# Congruent evaporation of a regular alloy: inferring the parameters of an Fe–Ni source

An alloy evaporates congruently when the atoms that leave it have the composition of the alloy itself, so that the source keeps its composition as it is consumed. For a regular solution this composition is fixed by the volatility ratio of the pure components and by the interaction energy. Both are inferred below from analyses of deposited films and of a residue.

## Flux from a regular melt

The source is a liquid of components A and B, uniform in composition and held at a constant temperature $T$. The mole fraction of A is $x$. The molar Gibbs energy of mixing, referred to the pure liquids at $T$, is that of a regular solution:

$$\Delta G=RT\,[x\ln x+(1-x)\ln(1-x)]+Wx(1-x).$$

In this convention $W<0$ means exothermic mixing. Write $w=W/RT$. The curvature of $\Delta G/RT$ is $1/[x(1-x)]-2w$, and its first term is at least 4. We take $w<2$, so that the melt is a single phase at every composition. Differentiating the total Gibbs energy with respect to the amount of each component gives the activities

$$a_A=x\,e^{w(1-x)^2},\qquad a_B=(1-x)\,e^{wx^2}.$$

The vapour is taken to be ideal and monatomic. Evaporation is free, meaning that no atom returns to the melt, and both evaporation coefficients are assumed to be 1. The Hertz–Knudsen law then gives the number of atoms leaving per unit area and time,

$$J_i=\frac{a_iP_i}{\sqrt{2\pi M_ik_BT}},$$

where $P_i$ is the vapour pressure of the pure liquid and $M_i$ is the atomic mass. Let $y=J_A/(J_A+J_B)$ be the fraction of A in the flux. Since $(1-x)^2-x^2=1-2x$,

$$\frac{y}{1-y}=v\,\frac{x}{1-x},\qquad \ln v=\ell+w(1-2x), \tag{1}$$

with

$$\ell=\ln v_0,\qquad v_0=\frac{P_A}{P_B}\left(\frac{M_B}{M_A}\right)^{1/2}.$$

The quantity $v$ is the relative volatility of A in the alloy, and $v_0$ is the ratio of the fluxes from the two pure liquids.

## The congruent composition and its stability

For $0<x<1$, the condition $y=x$ is equivalent to $v=1$. For $W\neq0$, Eq. (1) has the single solution

$$x^*=\frac12+\frac{\ell}{2w}=\frac12+\frac{RT\ln v_0}{2W}. \tag{2}$$

It lies strictly between 0 and 1 if and only if

$$|\ln v_0|<\frac{|W|}{RT}. \tag{3}$$

Equivalently, the end values of $\ln v$, which are $\ell+w$ at $x=0$ and $\ell-w$ at $x=1$, must have opposite signs. For $W=0$ no alloy is congruent unless $v_0=1$, in which case all are.

Let the source contain an amount $n$, initially $n_0$, and define $s=\ln(n_0/n)$, which increases during evaporation. The balance of A is $d(nx)=y\,dn$, or $n\,dx=(y-x)\,dn$. With $y=vx/(1-x+vx)$ from Eq. (1),

$$\frac{dx}{ds}=x-y=\frac{x(1-x)(1-v)}{1-x+vx}. \tag{4}$$

Equations (1) and (2) give $\ln v=-2w(x-x^*)$, so $dx/ds$ has the sign of $w(x-x^*)$. When condition (3) holds, there are two cases:

- For $W<0$ the residue moves monotonically toward $x^*$ from either side.
- For $W>0$ it moves away from $x^*$, toward pure A if it starts above $x^*$ and toward pure B if it starts below.

When condition (3) fails and $\ell\neq0$, $\ln v$ has the sign of $\ell$ at every interior composition, and the residue is steadily depleted of the component whose pure liquid gives the larger flux.

Linearising Eq. (4) about $x^*$, for a charge of initial composition $x_0$, gives

$$x-x^*=(x_0-x^*)\left(\frac{n}{n_0}\right)^{-\lambda},\qquad \lambda=2w\,x^*(1-x^*)=\frac{w^2-\ell^2}{2w}. \tag{5}$$

## The data

A model Fe–Ni source, with A = Fe and B = Ni, deposits metal films on wafers. The atomic masses are 55.845 amu and 58.693 amu, and the temperature reads 1900 K. All readings were made up for this exercise and rounded as data are. The parameters inferred from them belong to the model source.

**Film series.** Five charges are weighed to compositions $x_j$. Each coats one wafer, and the film is taken to sample the flux at the initial composition. Both species have the same angular distribution. The ratio $\kappa$ of the sticking probability of Fe to that of Ni is unknown but independent of composition. The Fe fraction $c$ of a film therefore obeys $c/(1-c)=\kappa\,y/(1-y)$.

| Charge $j$ | Source $x_j$ | Film $c_j$ |
|---|---|---|
| 1 | 0.100 | 0.075 |
| 2 | 0.300 | 0.288 |
| 3 | 0.500 | 0.567 |
| 4 | 0.700 | 0.806 |
| 5 | 0.900 | 0.953 |

**Residue run.** A further charge with $x_0$ = 0.500 is evaporated until the fraction $f=n/n_0$ = 0.200 of its atoms remains. The residue has the composition $x_r$ = 0.440.

**Errors.** Weighed compositions are taken as free of error. Each analysis of a film or of the residue has the standard deviation $\sigma$ = 0.003, and $f$ has $\sigma_f$ = 0.002. All runs share one temperature, whose reading has $\sigma_T$ = 20 K. The errors are independent, have zero mean and are propagated to first order. Every ± below denotes one standard deviation.

**Problem.** Find $W$, $v_0$ and $\kappa$. Decide whether the source has a congruent composition, and if so locate it, with its error.

## The interaction energy from the films

Put $u=1-2x$. Equation (1) and the sticking relation make the model linear:

$$z\equiv\ln\frac{c}{1-c}-\ln\frac{x}{1-x}=b+wu,\qquad b=\ell+\ln\kappa. \tag{6}$$

The slope is $w$. The intercept contains $\ell$ and $\ln\kappa$ as a sum, so no number of such films can separate them.

Since $\partial z/\partial c=1/[c(1-c)]$, the error of $z_j$ is $\sigma_j=\sigma/[c_j(1-c_j)]$. With weights $p_j=\sigma_j^{-2}$, define

$$S=\sum_jp_j,\quad \bar u=\frac1S\sum_jp_ju_j,\quad \bar z=\frac1S\sum_jp_jz_j,\quad D=\sum_jp_j(u_j-\bar u)^2.$$

Minimising $\chi^2=\sum_jp_j(z_j-b-wu_j)^2$ gives

$$w=\frac1D\sum_jp_j(u_j-\bar u)z_j,\qquad b=\bar z-w\bar u. \tag{7}$$

Both $\bar z$ and $w$ are linear combinations of the independent $z_j$, whose variances are $1/p_j$. Hence

$$\operatorname{Var}\bar z=\frac1S,\qquad \operatorname{Var}w=\frac1D,\qquad \operatorname{Cov}(\bar z,w)=\frac{1}{SD}\sum_jp_j(u_j-\bar u)=0,$$

and $\operatorname{Var}b=1/S+\bar u^2/D$.

| $j$ | $u_j$ | $z_j$ | $\sigma_j$ | $(z_j-b-wu_j)/\sigma_j$ |
|---|---|---|---|---|
| 1 | 0.8 | -0.315 | 0.043 | 0.90 |
| 2 | 0.4 | -0.058 | 0.015 | -0.87 |
| 3 | 0 | 0.270 | 0.012 | 0.50 |
| 4 | -0.4 | 0.577 | 0.019 | 0.25 |
| 5 | -0.8 | 0.812 | 0.067 | -1.02 |

The sums are $S$ = 1.48 × 10⁴, $D$ = 1600, $\bar u$ = 0.0695 and $\bar z$ = 0.2099. They give $w$ = -0.772 ± 0.025 and $b$ = 0.264 ± 0.008. The minimum of $\chi^2$ is 2.9, against an expectation value of 3 for five data and two parameters. The fitted $w$ satisfies the premise $w<2$.

The temperature reading enters through $W=wRT$, so that

$$\left(\frac{\sigma_W}{W}\right)^2=\frac{1}{Dw^2}+\left(\frac{\sigma_T}{T}\right)^2.$$

The result is $W$ = -12.2 ± 0.4 kJ/mol.

## The volatility ratio from the residue

The residue depends on what leaves the melt, so $\kappa$ is absent from its evolution. Separating the variables in Eq. (4) gives

$$\ln\frac1f=\int_{x_r}^{x_0}G\,dx,\qquad G=\frac{1}{x(1-x)(v-1)}+\frac{1}{1-x}. \tag{8}$$

With $w$ known, this is one equation for $\ell$. The melt has lost Fe preferentially, so $v>1$ along the whole path. Because $w<0$, $v$ is smallest at $x_r$, which requires $\ell>-w(1-2x_r)$ = 0.093. In this range

$$\frac{\partial G}{\partial\ell}=-K,\qquad \frac{\partial G}{\partial w}=-uK,\qquad K=\frac{v}{x(1-x)(v-1)^2}>0.$$

The integral in Eq. (8) therefore decreases monotonically with $\ell$. It diverges at the lower bound of $\ell$, where $v-1$ vanishes linearly at $x_r$. As $\ell\to\infty$ it tends to $\ln[(1-x_r)/(1-x_0)]$ = 0.113, which is less than $\ln(1/f)$ = 1.61. There is thus one root, and numerical solution gives $\ell$ = 0.201.

To propagate the errors, define

$$Q=\int_{x_r}^{x_0}K\,dx,\qquad u_r=\frac1Q\int_{x_r}^{x_0}uK\,dx.$$

Varying every quantity in Eq. (8) gives

$$-\frac{\delta f}{f}=-Q\,(\delta\ell+u_r\,\delta w)-G(x_r)\,\delta x_r,$$

and therefore

$$\delta\ell=\varepsilon-u_r\,\delta w,\qquad \varepsilon=\frac{\delta f/f-G(x_r)\,\delta x_r}{Q}. \tag{9}$$

The residue run thus measures $\ln v$ at the weighted mean position $u_r$ of its path, with an error $\varepsilon$ that is independent of the film data. The variance of this error is

$$\sigma_\varepsilon^2=\frac{(\sigma_f/f)^2+G(x_r)^2\sigma^2}{Q^2}.$$

Here $Q$ = 11.1, $G(x_r)$ = 37.4 and $u_r$ = 0.072, so $\sigma_\varepsilon$ = 0.0101. At any other composition, Eqs. (1) and (9) give $\delta\ln v=\varepsilon+(u-u_r)\,\delta w$, and so

$$\operatorname{Var}\ln v=\sigma_\varepsilon^2+\frac{(u-u_r)^2}{D}. \tag{10}$$

Setting $u=0$ gives $\ell$ = 0.201 ± 0.010, or $v_0$ = 1.222 ± 0.013. Removing the mass factor leaves $P_{\rm Fe}/P_{\rm Ni}=v_0(M_{\rm Fe}/M_{\rm Ni})^{1/2}$ = 1.192 ± 0.012 for the model liquids.

The sticking ratio follows from $\ln\kappa=b-\ell$. Its error is $\delta\bar z-\varepsilon+(u_r-\bar u)\,\delta w$, a sum of three uncorrelated terms, so

$$\operatorname{Var}\ln\kappa=\frac1S+\sigma_\varepsilon^2+\frac{(u_r-\bar u)^2}{D}.$$

This gives $\ln\kappa$ = 0.063 ± 0.013, or $\kappa$ = 1.065. The value of $\ln\kappa$ differs from zero by more than three standard deviations.

## Existence and position of the congruent point

Equation (10) with $u=\pm1$ gives the errors of the end values of $\ln v$. At the Ni end $\ell+w$ = -0.571 ± 0.025, and at the Fe end $\ell-w$ = 0.972 ± 0.029. The signs are opposite, and each value lies more than ten standard deviations from zero. Condition (3) is satisfied.

The congruent point is the zero of $\ell+w(1-2x)$, at $u^*=-\ell/w$. Varying this condition gives $\delta\ell+u^*\delta w-2w\,\delta x^*=0$, and Eq. (10) then yields

$$\sigma_{x^*}=\frac{1}{2|w|}\left[\sigma_\varepsilon^2+\frac{(u^*-u_r)^2}{D}\right]^{1/2}. \tag{11}$$

The error of the root is the error of $\ln v$ at the root, divided by the magnitude of the slope of $\ln v$ against $x$. Equations (2) and (11) give the congruent Fe fraction

**$x^*$ = 0.370 ± 0.007.**

The single analysis of the residue supplies 82 percent of the variance. The thermometer error does not contribute, because $\ell$ and $w$ were obtained without using $T$; the value of $x^*$ refers to the temperature that the runs actually had.

For a residue run started at the congruent point, the error takes a closed form. In Eq. (5) the variations of $\lambda$ and $f$ are multiplied by $x_0-x^*$ and drop out, leaving $\delta x_r=(1-f^{-\lambda})\,\delta x^*$. Such a run gives

$$\sigma_{x^*}=\frac{\sigma}{1-f^{-\lambda}}\qquad(\lambda<0),$$

which is 0.0068 for the same $f$. This error exceeds $\sigma$ and approaches it as $f\to0$.

## Consequences for the source

Since $W<0$, the congruent composition attracts the residue. Differentiating Eq. (5) gives $\delta\lambda=u^*\delta\ell+\tfrac12(1+u^{*2})\,\delta w$, and with Eq. (9),

$$\operatorname{Var}\lambda=u^{*2}\sigma_\varepsilon^2+\frac1D\left[\frac{1+u^{*2}}{2}-u^*u_r\right]^2.$$

The data give $\lambda$ = -0.360 ± 0.013. A small offset from $x^*$ is halved when $n/n_0=2^{1/\lambda}$, that is, after 85 percent of the charge has evaporated.

A film has the composition of its source where $z=0$ in Eq. (6), at

$$x_{\rm app}=\frac12+\frac{b}{2w}=x^*+\frac{\ln\kappa}{2w},$$

which is 0.329. This is the value that the film series would suggest for the congruent point if $\kappa$ were set to 1. A charge of that composition is not stationary: it has $v=1/\kappa<1$, so by Eq. (4) it grows richer in Fe, and its films do so too. A charge at $x^*$ keeps its composition and deposits films with the constant Fe fraction $\kappa x^*/(1-x^*+\kappa x^*)$ = 0.385.

The plot below shows the five film values $z_j$, their fitted line and $\ln v$ against the source composition, for $w$ = -0.772, $b$ = 0.264 and $\ell$ = 0.201. The films fix the common slope, and the residue run places $\ln v$ lower by $\ln\kappa$ = 0.063, which moves the zero from $x_{\rm app}$ = 0.329 to $x^*$ = 0.370. To the right of $x^*$, $\ln v$ is positive and the melt loses Fe preferentially, while to the left it loses Ni preferentially, so the residue approaches $x^*$ from either side.

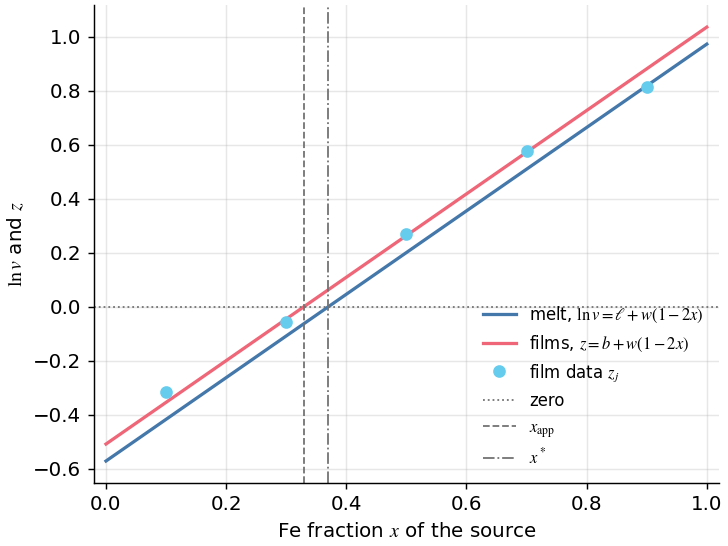

